# Magnetic work and the response of a Curie refrigerant

A needle of a model paramagnetic salt, of the cerium magnesium nitrate kind, is magnetised isothermally at temperature $T_i$ in a field $H_i$. It is then thermally isolated and demagnetised reversibly to a field $H_f$. **If one condition of this cycle is changed, in which direction and by how much do the final temperature $T_f$ and the heat released during magnetisation change?**

## Premises and work

The needle has fixed volume $V$, fills a long solenoid and lies along its axis. End effects are neglected, so $H$ inside the needle is the field set by the current. $M$ is uniform and parallel to $H$, and $B=\mu_0(H+M)$. Work done on the sample and heat absorbed by it count as positive.

For $N$ turns, length $L$ and cross-section $A$, the source works against the induced voltage $NA\,dB/dt$ with current $I=HL/N$. Resistive loss is excluded. The work is therefore

$$\delta W_{\rm source}=VH\,dB=d\!\left(\tfrac12\mu_0VH^2\right)+\mu_0VH\,dM .$$

The first term is the field energy of the empty solenoid at the same current. Leaving it out of the sample's energy $U$ gives

$$dU=T\,dS+\mu_0VH\,dM .$$

The Legendre transform $E=U-\mu_0VHM$ obeys $dE=T\,dS-\mu_0VM\,dH$. The work term $-\mu_0VM\,dH$ thus belongs to $E$, and $+\mu_0VH\,dM$ belongs to $U$.

## The fundamental relation

Let $M=CH/T$, with $C$ the Curie constant. From $F=U-TS$ follows $dF=-S\,dT+\mu_0VH\,dM$, and equality of the mixed derivatives gives

$$\left(\frac{\partial S}{\partial M}\right)_T=-\mu_0V\left(\frac{\partial H}{\partial T}\right)_M=-\frac{\mu_0VM}{C}.$$

Hence

$$\left(\frac{\partial U}{\partial M}\right)_T=-\frac{\mu_0VMT}{C}+\mu_0VH=0,\qquad S=S_0(T)-\frac{\mu_0VM^2}{2C}.$$

The Curie law leaves $S_0(T)$ open. The model closes it with a heat capacity at constant $M$ equal to $Vb/T^2$, where $b$ is a constant. Integration gives, per unit volume,

$$u=u_0-\frac bT,\qquad s_0=s_\infty-\frac{b}{2T^2}.$$

Eliminating $T$ yields the fundamental relation for $u<u_0$:

$$s(u,M)=s_\infty-\frac{(u_0-u)^2}{2b}-\frac{\mu_0M^2}{2C}.$$

Its derivatives return both equations of state: $\partial s/\partial u=(u_0-u)/b=1/T$ and $\partial s/\partial M=-\mu_0M/C=-\mu_0H/T$.

## The two responses

**Heat released.** At fixed $T_i$ the energy $U$ does not change, so all the magnetic work leaves as heat. Per unit volume of needle, the heat released is

$$q=\frac{\mu_0CH_i^2}{2T_i}.$$

Bookkeeping with $E$ gives the same heat. Per unit volume, $E$ changes by $-\mu_0CH_i^2/T_i$ and the work is $-\mu_0CH_i^2/(2T_i)$. Their difference, the heat absorbed, is $-q$.

**Final temperature.** Inserting $M=CH/T$ into the entropy gives

$$s=s_\infty-\frac{b+\mu_0CH^2}{2T^2}.$$

Constant entropy then requires

$$T_f=T_i\sqrt{\frac{b+\mu_0CH_f^2}{b+\mu_0CH_i^2}} .$$

## Prediction by reasoning

Write $X=\mu_0CH_i^2$. The reference cycle ends at $H_f=0$, where $T_f=T_i\sqrt{b/(b+X)}$. Each change below starts from this cycle and leaves the other conditions as they were.

1. **Starting field doubled.** More entropy is removed before isolation, so $T_f$ falls. $X$ becomes $4X$ while $b$ stays, and since $b+4X<4(b+X)$, $T_f$ falls by less than a factor of 2. The heat $q$ grows fourfold.

2. **Starting temperature halved.** Both terms of $s-s_\infty$ scale as $1/T^2$, so the ratio $T_f/T_i$ depends on the fields and on $b/C$, but not on $T_i$. $T_f$ halves. The heat doubles, because the colder needle acquires twice the magnetisation in the same field.

3. **Constant $b$ quadrupled.** The needle has a larger heat capacity at constant $M$, so the demagnetisation cools it less and $T_f$ rises. The factor is $2\sqrt{(b+X)/(4b+X)}$, which lies between 1 and 2. The heat is unchanged, since $b$ does not enter $q$.

4. **Field left on at the end.** A field $H_f$ adds $\mu_0CH_f^2$ to $b$ in the numerator, so $T_f$ rises. The heat was released earlier and is unchanged.

5. **Half the cross-section made inert.** Let fibres without magnetic moment or heat capacity, running along the axis, replace half of the salt. Averaged over the needle, $C$ and $b$ both halve. Their ratio is unchanged and so is $T_f$, but $q$ halves.

6. **Constant $b$ quadrupled and starting field doubled.** Now $b$ and $X$ both grow fourfold. The two effects on $T_f$ cancel, while $q$ grows fourfold.

For small changes around the reference cycle, differentiation of $\ln T_f$ gives

$$d\ln T_f=d\ln T_i-w\,d\ln H_i+\frac w2\left(d\ln b-d\ln C\right),\qquad w=\frac{X}{b+X}.$$

## Prediction by calculation

The model salt has an assumed Curie constant $C=$ 0.01 K and an assumed $b=$ 0.1 J K m⁻³. The reference cycle starts at $T_i=$ 0.1 K and $\mu_0H_i=$ 20 mT. For change 4 the final field is $\mu_0H_f=$ 2 mT.

These values give $X=$ 3.18 J K m⁻³ and $w=$ 0.970. A small increase of the starting field by one percent therefore lowers $T_f$ by 0.970 percent to first order, and an increase of $b$ by one percent raises it by 0.485 percent.

| Condition | $T_f$ (mK) | $T_f$ relative to reference | $q$ (J m⁻³) |
|---|---:|---:|---:|
| Reference | 17.5 | 1 | 15.9 |
| 1. $H_i$ doubled | 8.83 | 0.506 | 63.7 |
| 2. $T_i$ halved | 8.73 | 0.500 | 31.8 |
| 3. $b$ quadrupled | 33.4 | 1.91 | 15.9 |
| 4. Final field left on | 20.0 | 1.15 | 15.9 |
| 5. Half the section inert | 17.5 | 1 | 7.96 |
| 6. $b$ quadrupled, $H_i$ doubled | 17.5 | 1 | 63.7 |

The signs and bounds agree with the reasoning. Doubling the field divides $T_f$ by 1.977, below the bound of 2.

Quadrupling $b$ barely changes $T_f$ at the lowest starting fields, but nearly doubles it at the highest, whereas halving $T_i$ halves $T_f$ at every field. The curves show $T_f$ against $\mu_0H_i$ for complete demagnetisation, $H_f=0$, with $C=$ 0.01 K held fixed and reference values $T_i=$ 0.1 K and $b=$ 0.1 J K m⁻³.

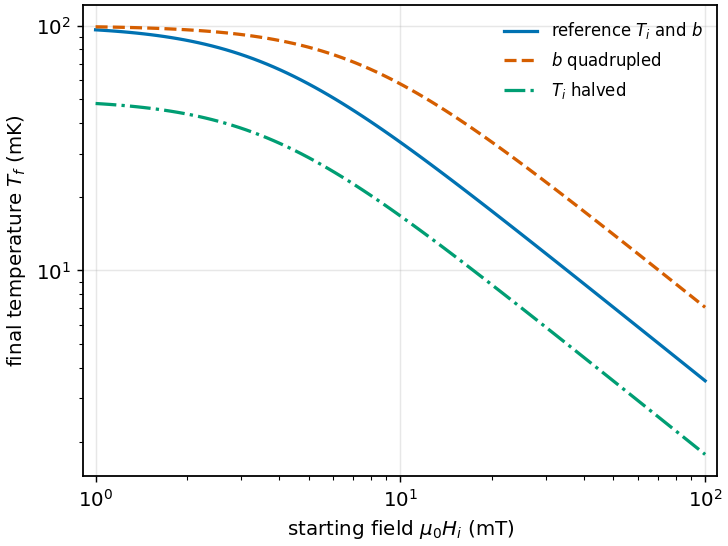

The first law gives a consistency check on the reference cycle. During demagnetisation $M$ falls, so $\mu_0H\,dM<0$ and the needle delivers work to the source. Integrated along the adiabat, this work is 4.73 J m⁻³. The energy density falls by $b(1/T_f-1/T_i)=$ 4.73 J m⁻³, the same amount. The cooling is paid for by work delivered through $\mu_0VH\,dM$, with no heat exchanged.

These responses hold under the premises used: a reversible cycle, a uniform needle of fixed volume without a demagnetising field, the Curie law, and a heat capacity $Vb/T^2$ at constant $M$.